Recess of a copper seed layer beside a ruthenium liner: a wrong attempt and its repair

My first attempt below is wrong. It converts the dissolution flux into a recession speed with the molar volume of the salt, where the molar volume of the metal belongs.

Premises

I model the seed layer as a thin copper sheet standing on edge between the ruthenium liner and a second wall, both taken as inert. At t = 0 the edge of the sheet is flush with the polished surface, which stays fixed afterwards. The dissolving copper leaves a liquid-filled slit of constant width and depth d(t), and the sheet reaches deeper than any recess considered. The coordinate x runs from the mouth (x = 0) down to the base (x = d). Fluxes and amounts are per unit cross-section of the slit, and a prime means a time derivative.

(a) Copper dissolves at the base as a salt with one copper atom per dissolved unit. The oxidation and its cathodic partner reaction are fast enough to hold the concentration there at the saturation value Cs.

(b) The salt moves by diffusion with a constant coefficient D. There is no flow or migration in the slit and no precipitation.

(c) The bulk concentration is zero. The outer diffusion layer acts as an extra slit length d₀, so a concentration Cm at the mouth drives an outward flux D·Cm/d₀.

(d) Diffusion is quasi-steady: at each depth I use the steady profile and leave the salt stored in the liquid out of the balance.

For numbers I assume D = 5 × 10⁻¹⁰ m²/s, Cs = 0.01 mol/m³ and d₀ = 50 nm. I also assume a molar volume Vm = 7 cm³/mol for the metal and Vs = 100 cm³/mol for the salt, taken as a solid. All five are model parameters, so every result below belongs to the model. The exposure time is t₁ = 60 s.

By (d) the profile is linear, and the same outward flux J crosses the slit and the outer layer:

J = D(Cs − Cm)/d = D·Cm/d₀.

Eliminating Cm gives

C(x) = Cs(x + d₀)/(d + d₀),   (1)

J = D·Cs/(d + d₀).   (2)

The wrong attempt

I write d_w for the depth in this attempt. My faulty reasoning is that Cs is the solubility of the salt and D is its diffusion coefficient, so each mole carried away should free one molar volume of salt:

d_w′ = Vs·J = D·Cs·Vs/(d_w + d₀).   (3, wrong)

Multiplying by d_w + d₀ and integrating from d_w(0) = 0 gives

d_w(t) = √(d₀² + 2D·Cs·Vs·t) − d₀.   (4, wrong)

After 60 s this predicts a recess of 200 nm. The formula has the dimension of a length, starts from zero, grows linearly at first and then as √t. None of these properties depends on which molar volume I insert, so none of them can expose the slip.

The symptom: copper goes missing

I count the copper in two ways. The amount that has diffused out is the time integral of the flux. By (3), J = d_w′/Vs, so

N_w = ∫₀ᵗ J dt = d_w/Vs.

The amount that has left the solid is the depth of the cavity divided by the molar volume of what used to fill it, d_w/Vm. With r = Vs/Vm, the two counts differ by the factor r, here 14.3.

At t₁ the solid has lost 0.0286 mol/m², while 0.00200 mol/m² has diffused out. A fraction 1 − 1/r of the removed copper, or 93 percent, is unaccounted for.

Could it be dissolved in the slit? Integrating (1) over a slit of depth d gives the stored amount

S = Cs·d(d + 2d₀)/[2(d + d₀)] ≤ Cs·d.   (5)

For the depth d_w this bound is 2.00 × 10⁻⁹ mol/m², less than a millionth of the missing amount.

Could it have precipitated, if I gave up that part of (b)? The missing amount is d_w(1/Vm − 1/Vs). As solid salt it would fill a length (r − 1)d_w of the slit, which is 13.3 times the depth of the whole cavity. It fits in the slit neither as solution nor as solid. Equation (4) violates the conservation of copper.

The faulty line

The fault is in (3). Equations (1) and (2) describe transport through the liquid, and the properties of the dissolved salt belong there. Line (3) has a different job: it says how far the solid surface moves when one mole of copper leaves it. That distance is fixed by the number of copper atoms per volume in the solid being consumed, which is the metal. Line (3) would be the balance for a slit packed with salt. In my slit the anions and any water of the salt come from the liquid, and they never occupied the space that becomes the cavity.

The mended derivation

When the base recedes by Δd, the metal releases Δd/Vm moles of copper. Conservation since t = 0 requires

d/Vm = N + S,

where N is the time integral of J. By (5), the stored amount S is at most a fraction Cs·Vm of the left side. Dropping it under premise (d) therefore calls for Cs·Vm ≪ 1, and here Cs·Vm = 7.0 × 10⁻⁸. Differentiating d/Vm = N and inserting (2),

d′ = Vm·J = D·Cs·Vm/(d + d₀).   (6)

Separating the variables with d(0) = 0 gives

d²/2 + d₀·d = D·Cs·Vm·t,   (7)

whose non-negative root is

d(t) = √(d₀² + 2D·Cs·Vm·t) − d₀.   (8)

This holds under premises (a) to (d). The slit width does not appear, because the amount released and the amount carried away are both proportional to the cross-section.

With t₀ = d₀²/(2D·Cs·Vm) and τ = t/t₀, equation (8) reads

d = d₀[√(1 + τ) − 1].

For τ ≪ 1 the bracket is τ/2 to first order, so d ≈ v₀t with v₀ = D·Cs·Vm/d₀. The outer layer then sets the flux. For τ ≫ 1 the slit itself is the larger resistance, and the leading term is d ≈ √(2D·Cs·Vm·t). In the model v₀ = 0.700 nm/s and t₀ = 35.7 s.

At t₁ the recess is 31.9 nm. Repeating the count, the solid has lost 0.00455 mol/m², and integrating the flux (2) along (8) gives 0.00455 mol/m². The balance closes.

The size of the error

Comparing (4) with (8) shows that d_w(t) = d(rt): the wrong curve is the right one with its clock running r times too fast. It has an initial speed of 10 nm/s and a crossover time of 2.50 s. The ratio of the depths is

Q = d_w/d = [√(1 + rτ) − 1]/[√(1 + τ) − 1].

Q tends to r as τ → 0 and to √r as τ → ∞. Its logarithmic slope is

∂(ln Q)/∂(ln τ) = ½[1/√(1 + rτ) − 1/√(1 + τ)],

which is negative for r > 1. The overestimate thus falls steadily from a factor 14.3 toward a factor 3.78:

At 1 s: correct 0.695 nm, wrong 9.16 nm, Q = 13.2.
At 10 s: correct 6.57 nm, wrong 61.8 nm, Q = 9.41.
At 60 s: correct 31.9 nm, wrong 200 nm, Q = 6.28.
At 600 s: correct 161 nm, wrong 726 nm, Q = 4.51.

At my exposure time t₁ the slip adds 168 nm of recess. Since Q changes with time, no single factor corrects the depths, but one factor does correct the times. By (7), a permitted recess d* is reached at

t* = d*(d* + 2d₀)/(2D·Cs·Vm).

For d* = 10 nm the model allows 15.7 s of exposure. The wrong attempt allows 1.10 s, too short by the factor r = 14.3 whatever value of d* I choose.

The plot below shows both depths against time on logarithmic axes, for the assumed D, Cs, d₀, Vm and Vs, with the linear and √t limits between which the correct curve bends on the time scale t₀ = 35.7 s. The wrong curve is the correct one shifted to the left by the factor r = 14.3, at d* = 10 nm as at every other depth. The vertical gap Q, in contrast, narrows from nearly r at short times toward √r = 3.78 at long times.

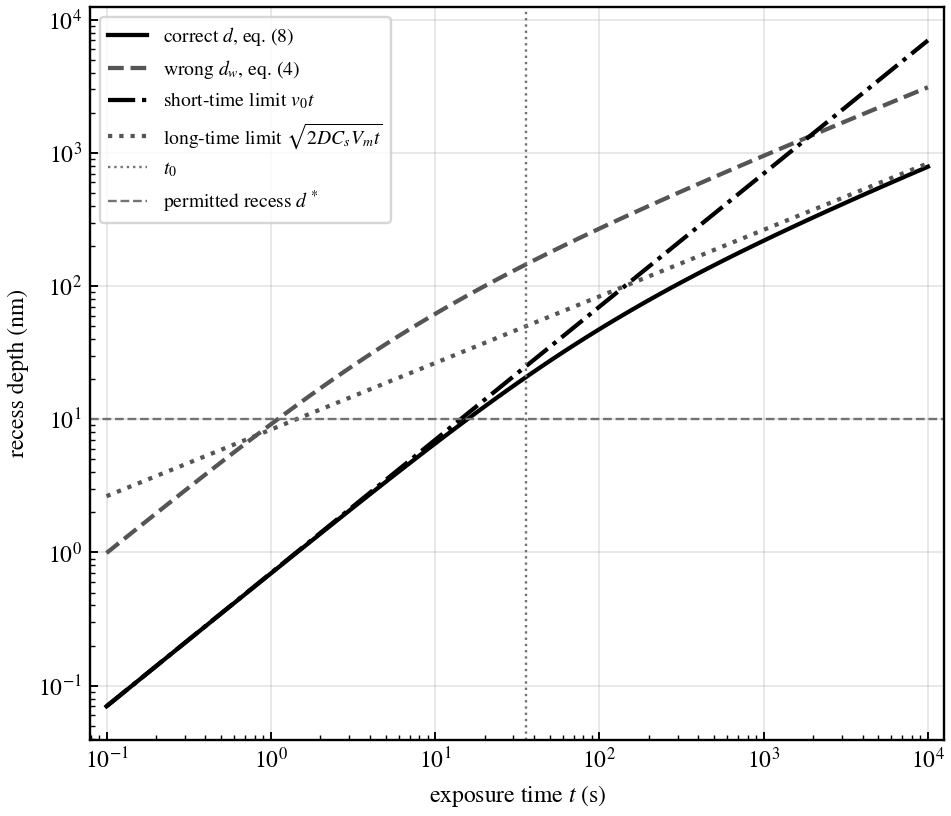

